Question

Why does a film of neutral atoms shift the phase of an electron wave, and how thick is a π/2 carbon phase plate?

I want to find the thickness of amorphous carbon that shifts an electron wave by π/2. I have the formula "phase = σV₀t", with V₀ called the mean inner potential, but I cannot see where it comes from. The atoms are neutral, so why doesn't their potential average to zero? How can a Fourier coefficient of a crystal apply to an amorphous film? And where does relativity enter?

Answer

Six problems lead from a single atom to the plate.

The units are SI. The electron has charge −e and rest mass m₀. The electrostatic potential φ is zero in the vacuum, and the electron's potential energy is −eφ. A wave travelling along +z is exp(ikz), and wave vectors include the factor 2π.

The solid is taken to be a superposition of neutral, spherical atoms at rest. Each is a point nucleus in an electron cloud that falls off exponentially at large distance, so its potential falls off exponentially too.

Problem 1. Express the mean potential of a crystal through the scattering amplitudes of its atoms, and extend the result to an amorphous film.

Solution. Let atom j have the potential φⱼ(r), with Fourier transform

Φⱼ(q) = ∫ φⱼ(r) exp(−iq·r) d³r.

Define its electron scattering amplitude as the first Born amplitude for the potential energy −eφⱼ, written with the rest mass:

fₑ,ⱼ(q) = [m₀e/(2πħ²)] Φⱼ(q).   (1)

Take a crystal whose unit cell has volume Ω and atoms at positions Rⱼ. The Fourier coefficient V(g) at a reciprocal lattice vector g is the cell average of φ exp(−ig·r). Atoms in other cells reach into this cell with their tails. Shifting those tails by lattice vectors leaves exp(−ig·r) unchanged and reassembles whole atoms, so

V(g) = (1/Ω) Σⱼ Φⱼ(g) exp(−ig·Rⱼ).

The mean inner potential is the coefficient at g = 0. With (1) and ħ = h/2π,

V₀ = (1/Ω) Σⱼ Φⱼ(0) = [h²/(2πm₀eΩ)] Σⱼ fₑ,ⱼ(0).   (2)

The positions have dropped out. For an amorphous film of thickness t and large area A, the integral of φ over all space is likewise ΣⱼΦⱼ(0), now summed over all atoms of the film. The projected potential ∫φ dz, averaged over the area, is therefore V₀t, with V₀ given by (2) and Ω = At.

Problem 2. Express V₀ through the size of the electron clouds, and find its sign.

Solution. Let an atom have nuclear charge Ze and electron number density ρ(r). The Fourier transform of Poisson's equation is

q²Φ(q) = (e/ε₀)[Z − fₓ(q)],

where fₓ, the transform of ρ, is the X-ray form factor. For a spherical cloud,

fₓ(q) = 4π ∫ ρ(r) [sin(qr)/(qr)] r² dr = Z − q²Z⟨r²⟩/6 + O(q⁴).

Here ⟨r²⟩ is the mean square radius per electron, and the first term is Z because the atom is neutral. That term cancels the nucleus. Dividing the remainder by q² and letting q → 0 gives

Φ(0) = eZ⟨r²⟩/(6ε₀),   fₑ(0) = Z⟨r²⟩/(3a₀),   (3)

with the Bohr radius a₀ = 4πε₀ħ²/(m₀e²). Insert this in (2):

V₀ = [e/(6ε₀Ω)] Σⱼ Zⱼ⟨r²⟩ⱼ.   (4)

Every term is positive. Neutrality makes the mean charge vanish, while the mean potential is set by the second moment of the charge.

As a check, put all Z electrons on a thin shell of radius a. The potential is (Ze/4πε₀)(1/r − 1/a) inside and zero outside. Its volume integral is (Ze/ε₀)(a²/2 − a²/3) = Zea²/(6ε₀), in agreement with (3).

The superposition premise also fixes the surfaces. Suppose each face carried two extra sheets of charge ±s per unit area, a distance d apart, with the positive sheet on the inner side. The field s/ε₀ between them would raise the interior potential by sd/ε₀. Equation (4) holds for a film without such an added layer.

Problem 3. An electron accelerated from rest through a voltage U enters a region of uniform potential V₀. Find the refractive index n, the ratio of its wave number inside to that outside.

Solution. Outside, the rest energy plus kinetic energy is E = m₀c² + eU. The momentum p, speed v and wavelength λ follow from

p²c² = E² − m₀²c⁴ = eU(2m₀c² + eU),

v = pc²/E,   λ = h/p.

Inside, the kinetic energy is larger by eV₀, so the momentum p′ obeys

p′²c² = (E + eV₀)² − m₀²c⁴ = p²c² + 2EeV₀ + e²V₀².

The wave number is proportional to the momentum, so n = p′/p. With β = v/c and

δ = EeV₀/(p²c²) = eV₀/(pv),   (5)

division by p²c² gives n² = 1 + 2δ + β²δ². Its square root is

n = 1 + δ − (1 − β²)δ²/2 + O(δ³).   (6)

Now write E and p in (5) in terms of U. To first order in δ,

n = 1 + (V₀/2U) · (1 + eU/m₀c²)/(1 + eU/2m₀c²).   (7)

The last factor is the relativistic correction. It lies between 1 and 2, so the condition δ ≪ 1 is met when V₀ ≪ U. Since V₀ is positive, n exceeds 1.

Problem 4. Find the phase shift of a wave that crosses a film of thickness t at normal incidence, relative to a wave that travels the same distance in vacuum.

Solution. Replace the film by a uniform slab of potential V₀ between z = 0 and z = t. This model contains no scattering by the variations of φ about its mean, no inelastic scattering and no spin. The wave obeys ψ″ + k²ψ = 0 outside, with k = p/ħ, and ψ″ + n²k²ψ = 0 inside. Both ψ and ψ′ are continuous at the faces.

Write the transmitted wave as T exp[ik(z − t)]. Matching at z = t gives, inside the slab,

ψ = T [cos nk(z − t) + (i/n) sin nk(z − t)].

The incident amplitude is (ψ + ψ′/ik)/2 at z = 0. Setting it equal to 1 gives

1/T = cos nkt − (i/2)(n + 1/n) sin nkt.

Because (n + 1/n)/2 = 1 + (n − 1)²/(2n), we have T = exp(inkt) to first order in n − 1 at fixed nkt. The vacuum wave at z = t is exp(ikt), so the phase shift is Δ = (n − 1)kt. With n − 1 = δ and (5),

Δ = σV₀t,   (8)

σ = e/(ħv) = [2π/(λU)] · (m₀c² + eU)/(2m₀c² + eU).   (9)

Thus Δ is the energy eV₀ times the transit time t/v, divided by ħ. Relativity enters through the speed v. As U grows, the interaction constant σ falls toward e/(ħc).

Problem 5. Compute V₀ for a model of amorphous carbon.

Solution. Give each electron a spherical cloud with radial probability density proportional to r^(2ν) exp(−2ζr/a₀), where ν is the shell number. The integral of x^m exp(−bx) from 0 to ∞ is m!/b^(m+1), so

⟨r²⟩ = (2ν + 1)(2ν + 2)a₀²/(4ζ²).

Carbon has Z = 6. Put two electrons in ν = 1 with an assumed exponent ζ₁ = 5.7, and four in ν = 2 with an assumed exponent ζ₂ = 1.5. Then

Z⟨r²⟩ = (6/ζ₁² + 30/ζ₂²)a₀² = 13.5 a₀².

The four outer electrons supply 98.6 % of this sum. Equation (3) gives fₑ(0) = 0.238 nm.

Take an atomic mass of 12 amu and an assumed film density of 2.0 g/cm³. The number density is then N = 100 atoms per nm³, and (4) becomes

V₀ = eNZ⟨r²⟩/(6ε₀) = 11.5 V.

This value and the results drawn from it belong to the model with these assumed parameters.

Problem 6. Use the model film as a phase plate. Which phase shift gives the greatest contrast for a weak phase object, and what thickness produces it?

Solution. Let the specimen multiply the incident wave by exp(iη), where η(x, y) has zero mean and |η| ≪ 1. To first order the wave is 1 + iη: an unscattered part 1 and a scattered part iη.

Place the film in the back focal plane of an aberration-free lens, focused on the specimen. Assume that a small hole passes the unscattered beam, and that all scattered beams cross the film, at angles small enough to be treated as normal incidence. The image wave is 1 + iη exp(iΔ), and its intensity to first order in η is

I = 1 − 2η sin Δ.   (10)

Without the film there is no contrast at this order. The thinnest film that makes |sin Δ| = 1 has Δ = π/2. Then I = 1 − 2η, so parts of the specimen with a larger phase shift appear dark.

From (8), (9) and (4), the required thickness is

t = π/(2σV₀) = hv/(4eV₀) = 3ε₀hv/(2e²NZ⟨r²⟩).   (11)

For three accelerating voltages the model gives:

U = 100 kV: λ = 3.70 pm, v/c = 0.548, n − 1 = 6.24 × 10⁻⁵,
σ = 0.00924 rad/(V nm), t = 14.8 nm.

U = 200 kV: λ = 2.51 pm, v/c = 0.695, n − 1 = 3.33 × 10⁻⁵,
σ = 0.00729 rad/(V nm), t = 18.8 nm.

U = 300 kV: λ = 1.97 pm, v/c = 0.777, n − 1 = 2.34 × 10⁻⁵,
σ = 0.00653 rad/(V nm), t = 21.0 nm.

By (6), the second-order term changes n − 1 by the fraction (1 − β²)δ/2. Among these three voltages it is largest at 100 kV, where it is 2.2 × 10⁻⁵.

The thickness is proportional to v, so it rises with voltage toward the limit hc/(4eV₀) = 27.1 nm. A plate made for 200 kV and used at 300 kV shifts the phase by 80.6° and, by (10), keeps 98.7 % of the full contrast.

Equation (11), t = hv/(4eV₀), is plotted against U for the model film with V₀ = 11.5 V, with the three voltages above marked. At low voltage the curve lies close to the one for the nonrelativistic speed v = √(2eU/m₀). That curve grows without bound, whereas the relativistic thickness levels off toward 27.1 nm because v cannot exceed c.

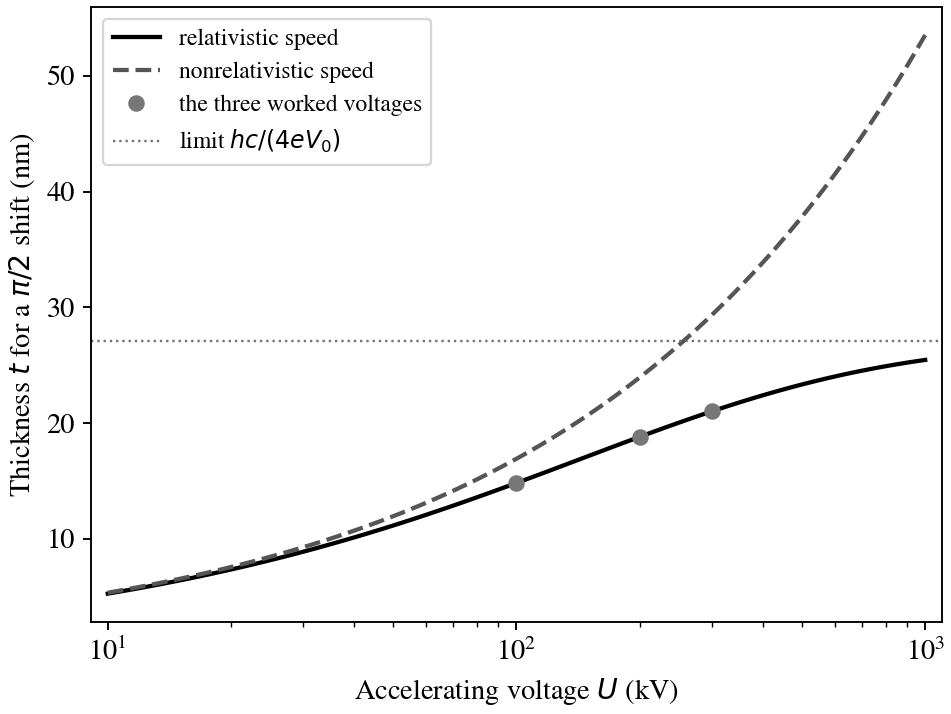

The thickness is also inversely proportional to the density and to Z⟨r²⟩. A more compact outer shell, with an assumed ζ₂ = 1.6, lowers V₀ to 10.1 V and raises the thickness at 200 kV to 21.4 nm. With the original ζ₂ = 1.5, the model carbon film is a π/2 phase plate for 200 kV electrons at a thickness of 18.8 nm.